# Li 1s²2p: five changes predicted from the spin-free doublet operator

## The question

A trial function for the $1s^2\,2p\;{}^2P^o$ state of lithium is an antisymmetrised product of a spatial function and a spin function. The sum over spins can be done once, and it leaves a single operator $Y$ that permutes spatial coordinates. We derive $Y$ and then ask for the sign and size of the response of the energy to five changes:

1. The permutations that move the 2p electron are deleted.
2. The nuclear charge is raised from 3 to 4, which changes the exchange energy.
3. The two core electrons receive different exponents.
4. The second doublet spin function is admitted.
5. The spatial function is multiplied by a factor linear in $r_{12}$.

The Hamiltonian is nonrelativistic, with a fixed point nucleus of charge $Z$:

$$H=\sum_{i=1}^{3}\left(-\frac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac{1}{r_{ij}}.$$

Formulas are in atomic units, and energy changes are quoted in meV. All spatial functions are real.

## Removing the spin

Let $P_{ij}$ swap the spatial coordinates of electrons $i$ and $j$, and define the cyclic permutations by $P_{123}=P_{12}P_{23}$ and $P_{132}=P_{23}P_{12}$. The same permutation acting on spins is written $P^\sigma$. The antisymmetriser

$$\mathcal A=\frac16\sum_P \operatorname{sgn}(P)\,P\,P^\sigma$$

is Hermitian and obeys $\mathcal A^2=\mathcal A$.

Three electrons have two orthonormal spin functions with total spin $1/2$ and projection $+1/2$. With the factors in the order 1, 2, 3 they are

$$\chi_1=\frac{\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2},\qquad \chi_2=\frac{2\alpha\alpha\beta-\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt6}.$$

Electrons 1 and 2 form a singlet in $\chi_1$ and a triplet in $\chi_2$. Permuting the factors and taking scalar products gives the elements $d_{ij}(P)=\langle\chi_i|P^\sigma|\chi_j\rangle$:

| $P$ | $1$ | $P_{12}$ | $P_{13}$ | $P_{23}$ | $P_{123}$ | $P_{132}$ |
|---|---|---|---|---|---|---|
| sign | $+$ | $-$ | $-$ | $-$ | $+$ | $+$ |
| $d_{11}$ | $1$ | $-1$ | $1/2$ | $1/2$ | $-1/2$ | $-1/2$ |
| $d_{22}$ | $1$ | $1$ | $-1/2$ | $-1/2$ | $-1/2$ | $-1/2$ |
| $d_{12}$ | $0$ | $0$ | $-\sqrt3/2$ | $\sqrt3/2$ | $-\sqrt3/2$ | $\sqrt3/2$ |

Let $O$ be an operator that does not act on spin and commutes with every permutation. It then commutes with $\mathcal A$, so one of the two antisymmetrisers in a matrix element can be dropped. Each remaining term factorises into a spin part and a spatial part:

$$\langle\mathcal A\phi\chi_i|O|\mathcal A\phi'\chi_j\rangle=\frac16\sum_P\operatorname{sgn}(P)\,d_{ij}(P)\,\langle\phi|OP|\phi'\rangle.\tag{1}$$

For $i=j=1$ the table gives the central result,

$$\langle\mathcal A\phi\chi_1|O|\mathcal A\phi'\chi_1\rangle=\frac1{12}\langle\phi|OY|\phi'\rangle,$$

$$Y=2+2P_{12}-P_{13}-P_{23}-P_{123}-P_{132}.\tag{2}$$

No product form was assumed for $\phi$ or $\phi'$, so they may depend on the distances $r_{ij}$. The operator $Y$ is Hermitian, and multiplying out shows that

$$Y=(2-P_{13}-P_{23})(1+P_{12}),\qquad Y^2=6Y.\tag{3}$$

Thus $Y/6$ is a projector, and it annihilates any function that is odd under $P_{12}$. For $Y\phi\neq0$ the energy of $\mathcal A[\phi\chi_1]$ is

$$E=\frac{\langle\phi|HY|\phi\rangle}{\langle\phi|Y|\phi\rangle}.\tag{4}$$

### The second spin function

The table gives $P_{13}^\sigma\chi_1=\tfrac12\chi_1-\tfrac{\sqrt3}{2}\chi_2$, and hence $\chi_2=(1-2P_{13}^\sigma)\chi_1/\sqrt3$. Since $\mathcal AP_{13}P_{13}^\sigma=-\mathcal A$, a spin swap behind $\mathcal A$ can be traded for minus the spatial swap. Therefore

$$\mathcal A[\phi\chi_2]=\frac1{\sqrt3}\,\mathcal A\big[\big((1+2P_{13})\phi\big)\chi_1\big].\tag{5}$$

If the space spanned by the spatial basis is closed under permutations of the electrons, the right side is already available with $\chi_1$, and $\chi_2$ adds nothing. Closure means that the relabelled partners of each basis function belong to the space, with exponents, powers of $r_{ij}$ and angular factors all relabelled together.

## The reference model

We use the normalised orbitals

$$s_a=\sqrt{a^3/\pi}\;e^{-ar},\qquad p=\sqrt{\eta^5/\pi}\;z\,e^{-\eta r},$$

and the spatial function

$$\phi=s_a(1)\,s_b(2)\,p(3),\qquad a=\zeta(1+\delta),\quad b=\zeta(1-\delta),$$

with $|\delta|<1$. The exponents are $\zeta=Z-\kappa_c$ and $\eta=(Z-\kappa_v)/2$, with the assumed screening constants $\kappa_c$ = 0.3125 and $\kappa_v$ = 2. The first exponent minimises the energy $\zeta^2-2Z\zeta+5\zeta/8$ of the unsplit core, and the second is the hydrogenic 2p exponent for a charge $Z-\kappa_v$. For $Z$ = 3 they are $\zeta$ = 2.6875 and $\eta$ = 0.50. They are not reoptimised after a change, and all numbers below belong to this model.

The core orbitals have the overlap $S=(1-\delta^2)^{3/2}$, and their product is $s_as_b=S\,s_\zeta^2$. Equation (1) needs six overlaps and six Hamiltonian elements:

| $P$ | $1$ | $P_{12}$ | $P_{13}$ | $P_{23}$ | $P_{123}$ | $P_{132}$ |
|---|---|---|---|---|---|---|
| $\langle\phi\vert P\vert\phi\rangle$ | $1$ | $S^2$ | $0$ | $0$ | $0$ | $0$ |
| $\langle\phi\vert HP\vert\phi\rangle$ | $D$ | $X$ | $K_{aa}$ | $K_{bb}$ | $SK_{ab}$ | $SK_{ab}$ |

The last four permutations put the p orbital on different electrons in bra and ket. The s and p orbitals are orthogonal, and the one-electron operators do not mix them. The overlap therefore vanishes, and the surviving term of $H$ is the repulsion between those two electrons. The remaining electron supplies a factor $1$ or $S$.

Introduce the radial functions $u_a=2a^{3/2}re^{-ar}$ and $u_p=(4\eta^5/3)^{1/2}r^2e^{-\eta r}$, and let $r_<$ and $r_>$ be the smaller and larger of $r$ and $r'$. The multipole expansion of the repulsion gives the Coulomb integral

$$J(a)=\iint\frac{u_a^2(r)\,u_p^2(r')}{r_>}\,dr\,dr'=\frac\eta2-\frac{\eta^5(3a+\eta)}{2(a+\eta)^5}$$

and, with $x=a+\eta$ and $y=b+\eta$, the exchange integral

$$K_{ab}=\frac13\iint u_a(r)u_p(r)\,\frac{r_<}{r_>^2}\,u_b(r')u_p(r')\,dr\,dr'=\frac{128}{3}(ab)^{3/2}\eta^5\,\frac{x^2+5xy+y^2}{x^2y^2(x+y)^5}.\tag{6}$$

The one-electron energy of the p orbital is $h_p=\eta(\eta-Z)/2$. The one-electron element between $s_a$ and $s_b$ is $S(ab/2-Z\zeta)$, and the densities $s_a^2$ and $s_b^2$ repel with the energy $ab(a^2+3ab+b^2)/(a+b)^3$. Collecting terms,

$$D=\zeta^2(1+\delta^2)-2Z\zeta+\frac\zeta8(1-\delta^2)(5-\delta^2)+h_p+J(a)+J(b),$$

$$X=S^2\left[\zeta^2(1-\delta^2)-2Z\zeta+\frac{5\zeta}{8}+h_p+2J(\zeta)\right].$$

Equation (4) becomes

$$E_1(\delta)=\frac{2D+2X-K_{aa}-K_{bb}-2SK_{ab}}{2(1+S^2)}.\tag{7}$$

The reference function $\phi_0$ has $\delta=0$. There $X=D$, all exchange integrals are equal, and

$$E_0=D-K,\qquad K=\frac{28}{3}\,\frac{\zeta^3\eta^5}{(\zeta+\eta)^7}.\tag{8}$$

The reference energy is $E_0$ = -7.3502 hartree.

The 2p electron responds to the shape of the core through $K$ and through the penetration term $\eta/2-J(\zeta)$. Each is less than one percent of the repulsion within the core, $5\zeta/8$ = 45.7 eV. When a change reshapes the core, we will therefore base the prediction on the two core electrons and restore the 2p electron in the calculation.

## Change 1: delete the permutations that move the 2p electron

Replace $Y$ by $2(1+P_{12})$ and keep $\phi_0$. This treats electron 3 as distinguishable from the core electrons.

**Reasoning.** The four deleted terms contribute nothing to the norm. Each contributes $-K$ to the numerator of (4), and $K$ is positive because the integrand in (6) is positive. The energy must rise.

For the size, note that the exchange integral is collected where the core orbital has amplitude. Replacing $e^{-\eta r}$ by 1 in that region, with the normalisation of $p$ unchanged, increases the integrand and amounts to setting $x=y=\zeta$ in (6). We predict a rise smaller than $28\eta^5/(3\zeta^4)$ = 152 meV.

**Calculation.** The norm is $2(1+S^2)$ with $S=1$ before and after the change, so the four terms together are worth one exchange integral:

$$\Delta E=+K=\frac{28\,\eta^5}{3\,\zeta^4}\left(1+\frac\eta\zeta\right)^{-7}.$$

The energy rises by 46.1 meV. The last factor comes from the exponential $e^{-\eta r}$ in the 2p orbital, which the bound replaced by 1. It puts the result below the bound by a factor of 3.30.

## Change 2: raise the nuclear charge

Go from Li to Be⁺, with both exponents following their assumed rules, and ask what happens to the contribution $-K$ of the four negative terms of $Y$.

**Reasoning.** The coefficients of $Y$ come from the spin functions and do not depend on $Z$, so the response lies in the integral. Write (8) as

$$K=\zeta f(t),\qquad f(t)=\frac{28}{3}\frac{t^5}{(1+t)^7},\qquad t=\frac\eta\zeta.$$

If the atom contracted uniformly, $t$ would stay fixed and $K$ would grow in proportion to $\zeta$. But one more unit of charge doubles $\eta$, while $\zeta$ grows by a factor of 1.37. The ratio $t$ rises from 0.186 to 0.271, so the 2p orbital moves inward relative to the core.

The derivative $f'$ has the sign of $5-2t$ and is positive over this interval. Hence $K$ grows faster than $\zeta$. On the other hand $f/t^5$ decreases with $t$, so $K$ grows more slowly than $\eta^5/\zeta^4$. We predict that the exchange energy becomes more negative, by a factor between 1.37 and 9.03.

**Calculation.** At $Z$ = 4, equation (8) gives $K$ = 256 meV. This is 5.56 times the lithium value, inside the predicted interval.

## Change 3: split the core exponents

Return to lithium and move $\delta$ from 0 to 0.2, keeping the spin function $\chi_1$.

**Reasoning.** Reversing $\delta$ turns $\phi$ into $P_{12}\phi$, and $YP_{12}=Y$ by (3). The energy is therefore even in $\delta$ and has no linear term.

To find the sign of the quadratic term, omit $h_p$, $J$ and $K$. What remains of (7) is the core energy $E_c^+=(D+X)/(1+S^2)$. Its triplet counterpart $E_c^-=(D-X)/(1-S^2)$ will be needed in Change 4. Measured from the energy $E_c$ of the unsplit core, the two are

$$E_c^\pm-E_c=\frac{\delta^2}{1\pm S^2}\left[\zeta^2(1\mp S^2)-\frac\zeta8(6-\delta^2)\right].\tag{9}$$

The first term in the bracket is kinetic and the second is the change of repulsion. The nuclear attraction stays at $-2Z\zeta$. Since $1-S^2=3\delta^2+O(\delta^4)$, the kinetic cost for the upper sign starts at fourth order, while the repulsion falls at second order:

$$E_c^+-E_c=-\frac38\zeta\delta^2+\frac12(3\zeta^2-\zeta)\,\delta^4+O(\delta^6).$$

A small split of either sign lowers the energy. At the chosen $\delta$ the quadratic term is −1100 meV and the quartic term is 413 meV, so we predict a change of −684 meV.

**Calculation.** Equation (7) gives $E_1$ = -7.3754 hartree, a change of −685 meV. The core expression (9), without expansion, accounts for −676 meV. The remaining −9.9 meV comes from the Coulomb and exchange interaction with the 2p electron.

The energy falls as the split reduces the core repulsion, passes through a minimum a little beyond the chosen $\delta$ = 0.2, and then rises as the kinetic cost takes over. The plot compares $E_1-E_0$ from (7) with the core expression (9) and its expansion through $\delta^4$, for $Z$ = 3 with $\zeta$ = 2.6875 and $\eta$ = 0.50 held fixed. The core expression stays close to the full result throughout, while the expansion falls below both at the larger splits.

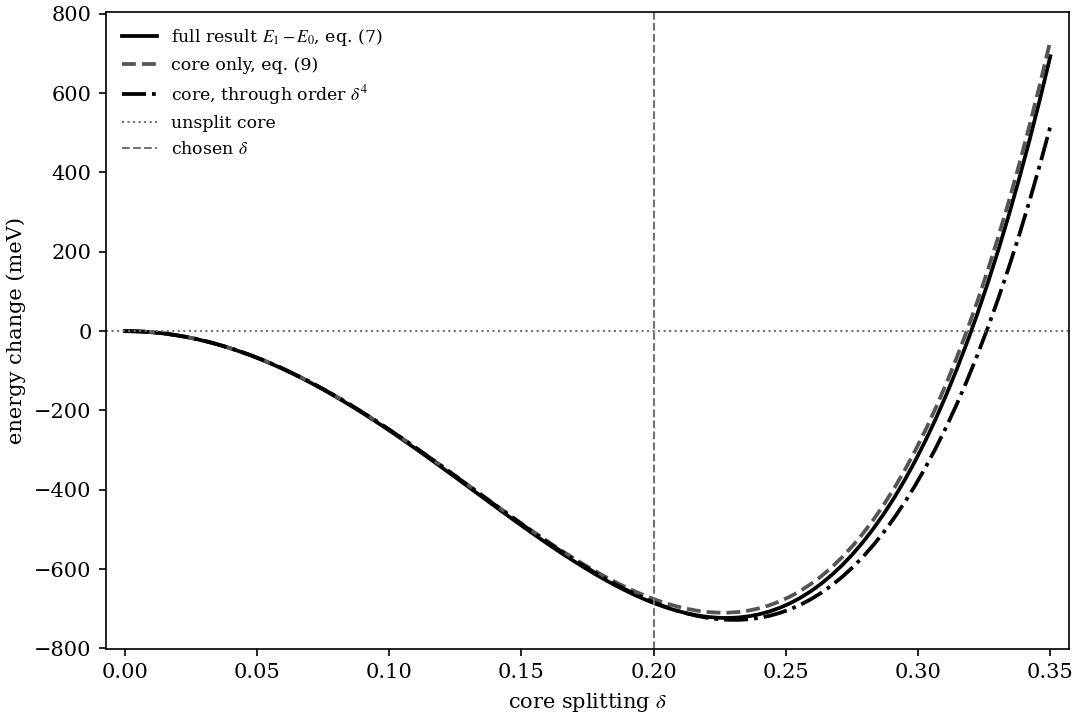

## Change 4: admit the second spin function

Keep the single spatial function $\phi$ and let $\psi_1=\mathcal A[\phi\chi_1]$ mix with $\psi_2=\mathcal A[\phi\chi_2]$.

**Reasoning.** There are three cases.

- At $\delta=0$, both $\phi_0$ and $\chi_2$ are even under the exchange of electrons 1 and 2. Then $\psi_2=0$ and nothing changes.
- If the basis already contains both $\phi$ and $P_{13}\phi$, equation (5) and its counterpart for $P_{13}\phi$ show that the $\chi_2$ functions lie in the existing space. Again nothing changes.
- For the single function $\phi$ with $\delta\neq0$, the partner $P_{13}\phi$ is missing. The space grows, and by the variational principle its lowest energy cannot rise.

For the third case we need the coupling. In (1) with $d_{12}$, the identity and $P_{12}$ have zero weight, so $\psi_1$ and $\psi_2$ are orthogonal. The two cyclic permutations have equal integrals and opposite weights, and they cancel. This leaves $P_{13}$ and $P_{23}$. The squared norms of $\psi_1$ and $\psi_2$ are $(1+S^2)/6$ and $(1-S^2)/6$, so the element of $H$ between the normalised functions is

$$V=\frac{\sqrt3\,(K_{aa}-K_{bb})}{2\sqrt{1-S^4}}.\tag{10}$$

The mixing is driven by the difference between the exchange interactions of the 2p electron with the two core orbitals. For small $\delta$ we have $K_{aa}-K_{bb}\simeq2\delta\zeta\,\partial K/\partial\zeta$ and $1-S^4\simeq6\delta^2$. The factors of $\delta$ cancel, and as $\delta\to0^+$

$$V\to V_0=\frac{K}{\sqrt2}\left(3-\frac{7\zeta}{\zeta+\eta}\right).$$

In the same limit, (9) puts the triplet core above the singlet core by $\Delta_0=2\zeta^2/3-\zeta/4$. With $V_0$ = −94.6 meV and $\Delta_0$ = 113 eV, second-order perturbation theory predicts a change $-V_0^2/\Delta_0$ = −0.0793 meV.

**Calculation.** Equation (1) with $d_{22}$ gives the energy of $\psi_2$,

$$E_2=\frac{2D-2X+K_{aa}+K_{bb}-2SK_{ab}}{2(1-S^2)}.$$

With $\Delta=E_2-E_1>0$, the lower eigenvalue of the two-state problem lies at

$$E-E_1=\frac\Delta2-\sqrt{\left(\frac\Delta2\right)^2+V^2}.$$

At $\delta$ = 0.2 we find $V$ = −110 meV and $\Delta$ = 110 eV, and the energy changes by −0.110 meV. This is less than a thousandth of the gain from the split itself. At $\delta$ = 0.01 the change is −0.0793 meV, within one percent of the prediction. The gain stays finite as $\delta\to0$ because $\psi_2$ vanishes in proportion to $\delta$, so that the normalised function has a nonzero limit.

Equation (5) offers a second route. Use $\chi_1$ alone, take the two spatial functions $\phi$ and $P_{13}\phi$, and build the Hamiltonian and overlap matrices from (2). Products of permutations are again permutations, so the tabulated integrals suffice. At $\delta$ = 0.2 the lower eigenvalue lies at −0.110 meV relative to $E_1$, the same as with two spin functions.

## Change 5: switch on a correlation factor

Replace $\phi_0$ by $(1+c\,r_{12})\phi_0$ and ask for the slope $G=dE/dc$ at $c=0$. We quote the first-order change $Gc$ for $c$ = 0.01 per bohr.

**Reasoning.** The added term is even under $P_{12}$, so the factor $1+P_{12}$ in (3) retains it. In contrast, a factor $1+c\,(r_{13}-r_{23})$ adds an odd term, which $Y$ annihilates, and leaves the energy unchanged for every $c$.

Positive $c$ moves probability toward larger $r_{12}$ and so reduces the core repulsion. It also expands the core, which changes the one-electron energy. To weigh the two effects, apply the core Hamiltonian to $s_\zeta(1)s_\zeta(2)$. The result is the same function multiplied by

$$E_L=-\zeta^2+(\zeta-Z)\left(\frac1{r_1}+\frac1{r_2}\right)+\frac1{r_{12}}.$$

The slope for the core is twice the covariance of $r_{12}$ and $E_L$ in the density $s_\zeta^2(1)s_\zeta^2(2)$. The required averages are $\bar r=\langle r_{12}\rangle=35/(16\zeta)$, $\langle r_{12}/r_1\rangle=15/8$, $\langle1/r_1\rangle=\zeta$ and $\langle1/r_{12}\rangle=5\zeta/8$. They give

$$G_c=\frac54(Z-\zeta)-\frac{47}{64}=-\frac{11}{32}.$$

The reduction of the repulsion outweighs the one-electron cost. We predict a first-order change of −93.5 meV.

**Calculation.** Both $\phi_0$ and $r_{12}\phi_0$ are even under $P_{12}$, and $P_{23}=P_{12}P_{13}P_{12}$. Between these functions $Y$ therefore acts as $4(1-P_{13})$. Differentiating (4), whose denominator is $4\langle\phi_0|\phi_0\rangle$ at $c=0$, gives

$$G=2\,\langle r_{12}\phi_0|(H-E_0)(1-P_{13})|\phi_0\rangle.$$

In the $P_{13}$ term, electron 3 is in a p orbital in the bra and an s orbital in the ket. The surviving operators are $1/r_{13}$ and $1/r_{23}$. The angular integrations select the first two Legendre components of the distance between two points at an angle $\theta$,

$$|\mathbf r-\mathbf r'|=\left(r_>+\frac{r_<^2}{3r_>}\right)+\left(\frac{r_<^3}{5r_>^2}-r_<\right)\cos\theta+\dots$$

Define four functions of $r$, with the orbitals under the integrals taken at $r'$:

$$U=\int\frac{u_p^2}{r_>}\,dr',\qquad W=\int u_\zeta u_p\,\frac{r_<}{r_>^2}\,dr',$$

$$m=\int u_\zeta^2\left(r_>+\frac{r_<^2}{3r_>}\right)dr',\qquad n=\int u_\zeta u_p\left(\frac{r_<^3}{5r_>^2}-r_<\right)dr'.$$

Then $G=G_c+G_J+G_K$, where

$$G_J=4\int u_\zeta^2\,(m-\bar r)\,U\,dr,$$

$$G_K=-\frac23\int u_\zeta u_p\,(m-\bar r)\,W\,dr-\frac29\int u_\zeta^2\,n\,W\,dr.$$

The term $G_J$ is the direct repulsion between the 2p electron and the two core electrons. The first integral in $G_K$ comes from $1/r_{13}$, with the angular factor $1/3$ of (6), and its $\bar r$ part comes from the $-K$ in $E_0$. The second integral comes from $1/r_{23}$. There the integrations over electrons 1 and 3 each leave $\cos\theta_2/\sqrt3$, with $\theta_2$ the polar angle of electron 2, and the product averages to $1/9$.

Quadrature gives $G_Jc$ = −0.215 meV and $G_Kc$ = −0.229 meV. The total first-order change is −94.0 meV, within two percent of the prediction from the core.

## Answers

| Change | Predicted | Calculated |
|---|---|---|
| 1. Delete the four negative terms of $Y$ | rise of less than 152 meV | rise of 46.1 meV |
| 2. Raise $Z$ from 3 to 4 | $K$ grows by a factor between 1.37 and 9.03 | factor of 5.56 |
| 3. Split the core, $\delta$ = 0.2 | −684 meV | −685 meV |
| 4. Add $\chi_2$ to the single split function | −0.0793 meV for small $\delta$ | −0.0793 meV at $\delta$ = 0.01; −0.110 meV at $\delta$ = 0.2 |
| 5. Multiply by $1+c\,r_{12}$, first order, $c$ = 0.01 per bohr | −93.5 meV | −94.0 meV |